Redmond recursion: limits and scaling from 3d³ to 3d⁴

1. The recursion

Take n ≥ 2 identical fermions in a shell of half-integer j, with g = 2j+1 states. Use Condon–Shortley phases and [J] = 2J+1. Labels 0 and 1 denote orthonormal antisymmetric parent multiplets of n−1 particles, and 2 a grandparent of n−2. The real coefficient of fractional parentage (2|}0) is the amplitude, in state 0, of state 2 with one particle coupled on last.

Predict: what is the antisymmetrizer A after particle n is coupled to the parents, giving total J?

Its n−1 transpositions with particle n have equal matrix elements, so A = (1 − (n−1)P)/n, where P exchanges the last two particles. Recoupling with a 6j symbol gives

P₁₀ = Σ₂ X (2|}0)(2|}1),
X = (−1)^(2j+J₀+J₁) √([J₀][J₁]) {J₂ j J₁; J j J₀}.

Since A is a projector, a column with A₀₀ > 0 normalizes to an antisymmetric state ψ with (1|}ψ) = A₁₀/√A₀₀. With 2j odd, Redmond's recursion follows:

n(0|}ψ)(1|}ψ) = δ₁₀ + (n−1) Σ₂ (−1)^(J₀+J₁) √([J₀][J₁]) {J₂ j J₁; J j J₀} (2|}0)(2|}1).

The right side over n is A₁₀; its trace counts the allowed multiplets of that J. In LS coupling, X becomes an orbital factor (j → ℓ) times a spin factor (j → 1/2), and g = 4ℓ+2.

2. Dimensions and filling

Predict: can a length or energy enter?

No: the shared radial function integrates to 1, leaving n, g and angular momenta in units of ħ.

Summing traces with weight [J] counts C(g,n) antisymmetric states among g·C(g,n−1), C being the binomial coefficient. The surviving fraction is

f = (1 − (n−1)/g)/n.

Predict its two limits.

For n ≪ g, f → 1/n, with relative exchange correction −(n−1)/g. For h = g−n ≪ g holes,

f = (h+1)(1 + h/g + …)/g².

Define the crossover by exchange cancelling half the δ term. It lies at n−1 = g/2, a half-filled parent.

The two limits bracket the exact f, plotted against n (treated as continuous) for g = 10: 1/n lies above it, and the hole expansion lies below and meets it at the full shell. At the crossover, n = 6, 1/n is twice the exact value, while the hole expansion gives 0.60 of it, or 0.84 with its first correction.

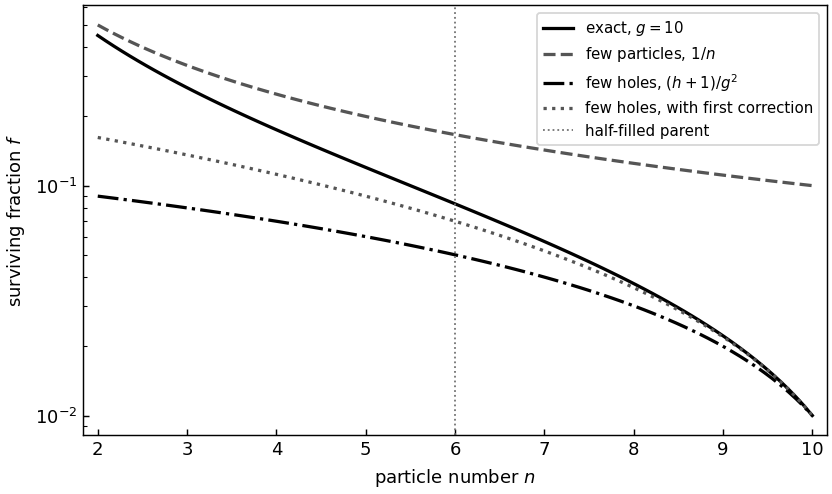

3. Small and large spin

Take total spin S equal to the grandparent spin, so S₀ = S ± 1/2. Spin exchange is 1 minus twice the pair-singlet projector. A singlet is uncorrelated with the grandparent, so its weight in parent S₀ is the dimension ratio [S₀]/(2[S]).

Predict the spin factor.

Its diagonal elements are ∓x, with x = 1/[S]. Its square is the identity, so the off-diagonal magnitude is √(1−x²).

At S = 0 one parent remains, with factor −1. At large S exchange swaps the parents, with magnitude 1 − x²/2 + …. Diagonal and off-diagonal magnitudes cross at S = (√2−1)/2 = 0.207, below every nonzero spin. For S = 1 they are 0.333 and 0.943.

4. Mn³⁺

Model the ion as pure 3d⁴ in LS coupling.

Predict: which side of the filling crossover is it on?

With g = 10, exchange cancels 0.30 of the δ term, below the crossover, and f = 0.175. With all spins up, g = 5 and it cancels 0.60, beyond the crossover. There f = 0.100; the hole expansion gives 0.0800, or 0.0960 with its first correction.

At maximal spin the spin factor is 1. Start from d² ³P and ³F, each with coefficient 1, and normalize the P column at each step:

d³ ⁴P from (³P, ³F): (0.730, 0.683)
d³ ⁴F from (³P, ³F): (0.447, −0.894)
d⁴ ⁵D from (⁴P, ⁴F): (0.548, 0.837)

Predict the last squares by counting.

Removing an electron from the five one-hole states reaches all ten two-hole states equally, giving weights [L₀]/10. The recursion agrees: 0.300 and 0.700. The diagonal elements of A for ⁵D are 0.300 and 0.700. Their sum, the trace of A, is 1, so 3d⁴ has one ⁵D term.